# The Weisz limit counts charged adsorbates

**Beside "depletion layer".** An n-type oxide fills $z>0$, with static permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and uniform, immobile, fully ionised donors of density $N_d$. Assume a carrier-free layer of width $W$, a neutral interior, and no surface charge other than on adsorbates. With $e>0$, Poisson's equation $\phi''=-eN_d/\varepsilon$ and $\phi(W)=\phi'(W)=0$ give $\phi=-eN_d(W-z)^2/(2\varepsilon)$. The upward band bending $V=-\phi(0)$, in volts, fixes the number of electrons removed per area:

$$N_dW=\sqrt{2\varepsilon N_dV/e}.\tag{1}$$

**Beside "oxygen on TiO₂".** Take rutile (001) with $N_d$ = 10¹⁹ cm⁻³ at $T$ = 300 K. The field lies along $c$, so $\varepsilon_r$ = 170 (compiled value, Crystal data cards). Assume one O₂ site per surface cell. With $a$ = 4.59308 Å (compiled value, Burdett 1987), a monolayer is $N_m=1/a^2$ = 4.74 × 10¹⁴ cm⁻².

Give each adsorbed molecule one acceptor level that shifts with the bands and lies an assumed $\Delta$ = 1 eV below the Fermi level at flat bands. The results belong to this model. Its largest bending, derived below, is $V_s$ = 1.06 V.

**The wrong attempt.** "Each adsorbed molecule takes one electron, so the total adsorbate density is $N=N_dW$. By (1), $N$ cannot exceed 4.46 × 10¹³ cm⁻². Oxygen coverage therefore stops at 0.0941 monolayer, whatever the pressure." This answer is wrong.

**The symptom.** At fixed $V_s$ the cap vanishes as $N_d\to0$, forbidding even adsorption that needs no electron. Neutral binding alone, on independent sites, gives the Langmuir coverage $x/(1+x)$, where $x=p/p_{1/2}$ is the oxygen pressure divided by its half-filling value. This coverage passes the supposed cap at $x$ = 0.104 without bending the bands.

**The faulty line.** It is $N=N_dW$. Split $N=N_0+N_-$ into neutral O₂ and singly charged O₂⁻. Charge balance reads $N_-=N_dW$ and does not contain $N_0$.

**The mended derivation.** Assume equilibrium with the gas and the oxide's electrons, with sites interacting through $V$ alone. Empty, neutral and charged sites have statistical weights $1$, $x$ and $xf$, where $f=\exp[(\Delta-eV)/k_BT]$ and degeneracies are absorbed in $\Delta$. The coverages $\theta_i=N_i/N_m$ are

$$\theta_0=\frac{x}{1+x+xf},\qquad \theta_-=\frac{xf}{1+x+xf}.$$

Charge balance and (1) require

$$\frac{N_mf}{1+1/x+f}=\sqrt{2\varepsilon N_dV/e}.\tag{2}$$

The left side rises with $x$ and falls with $V$, while the right side rises with $V$. The single root $V$ thus grows with pressure towards $V_s$, the root of (2) at $1/x=0$. This gives the Weisz limit:

$$\boxed{N_-\le N_s=\sqrt{2\varepsilon N_dV_s/e}}$$

Since $1-\theta_-=(1+x)/(1+x+xf)$, the total coverage is

$$\theta=\theta_0+\theta_-=\theta_-+(1-\theta_-)\frac{x}{1+x}.$$

Neutral molecules fill the remaining sites by Langmuir's law, and $\theta\to1$ as $x\to\infty$.

**The size of the error.** The wrong cap on the total is $N_s/N_m$ = 0.0941. Solving (2) gives:

| $x$ | $V$ (V) | $\theta_-$ | $\theta_0$ | $\theta$ | $N/N_s$ |
|---|---|---|---|---|---|
| 1 | 1.04 | 0.0933 | 0.453 | 0.547 | 5.81 |
| $\infty$ | 1.06 | 0.0941 | 0.906 | 1 | 10.6 |

The charged coverage stays below a tenth of a monolayer. The wrong attempt underestimates the saturation uptake by a factor of 10.6, because it omits the neutral 90.6 % of the saturated layer.

Solving (2) at each pressure gives the charged, neutral and total coverages, plotted against $x$ for $N_d$ = 10¹⁹ cm⁻³, $T$ = 300 K and $\Delta$ = 1 eV. The charged coverage $\theta_-$ barely changes over this range and approaches the Weisz limit of 0.0941 monolayer from below. The total $\theta$ passes through that limit and rises towards a full monolayer as neutral molecules fill the remaining sites.

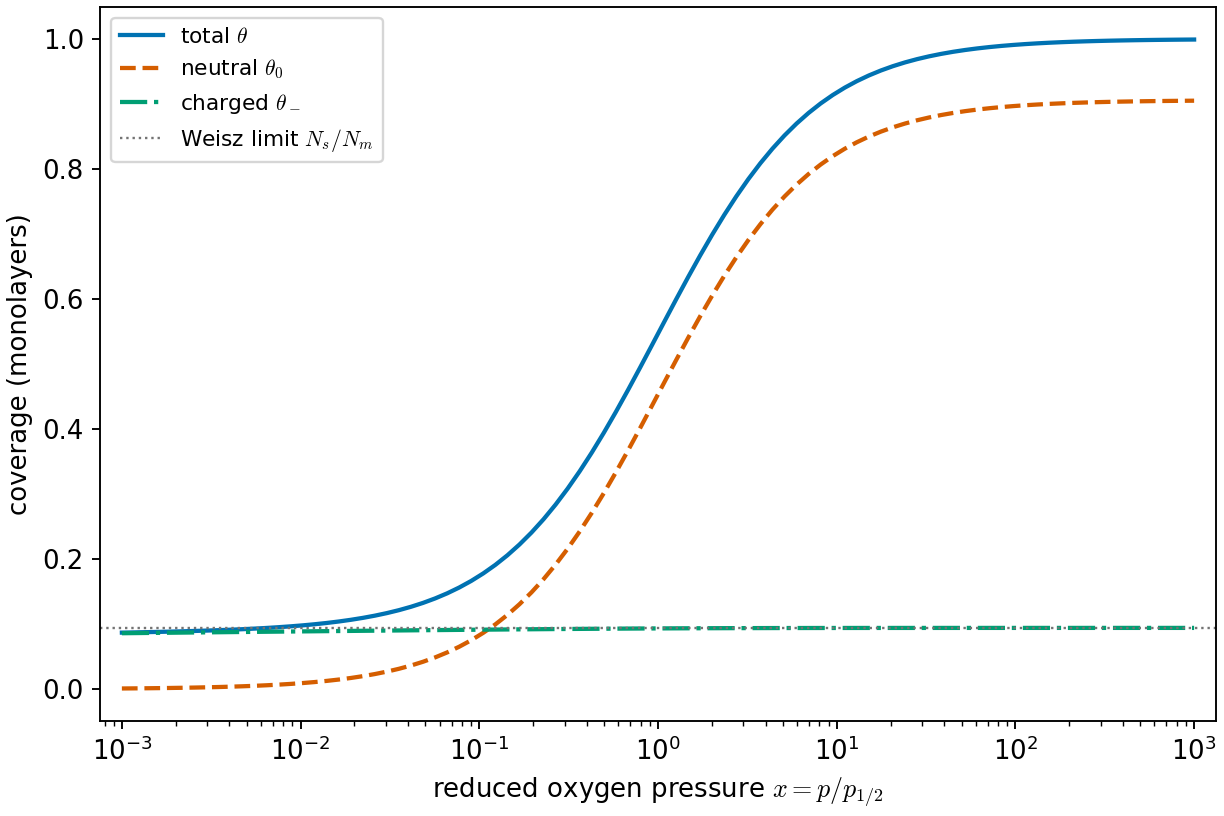

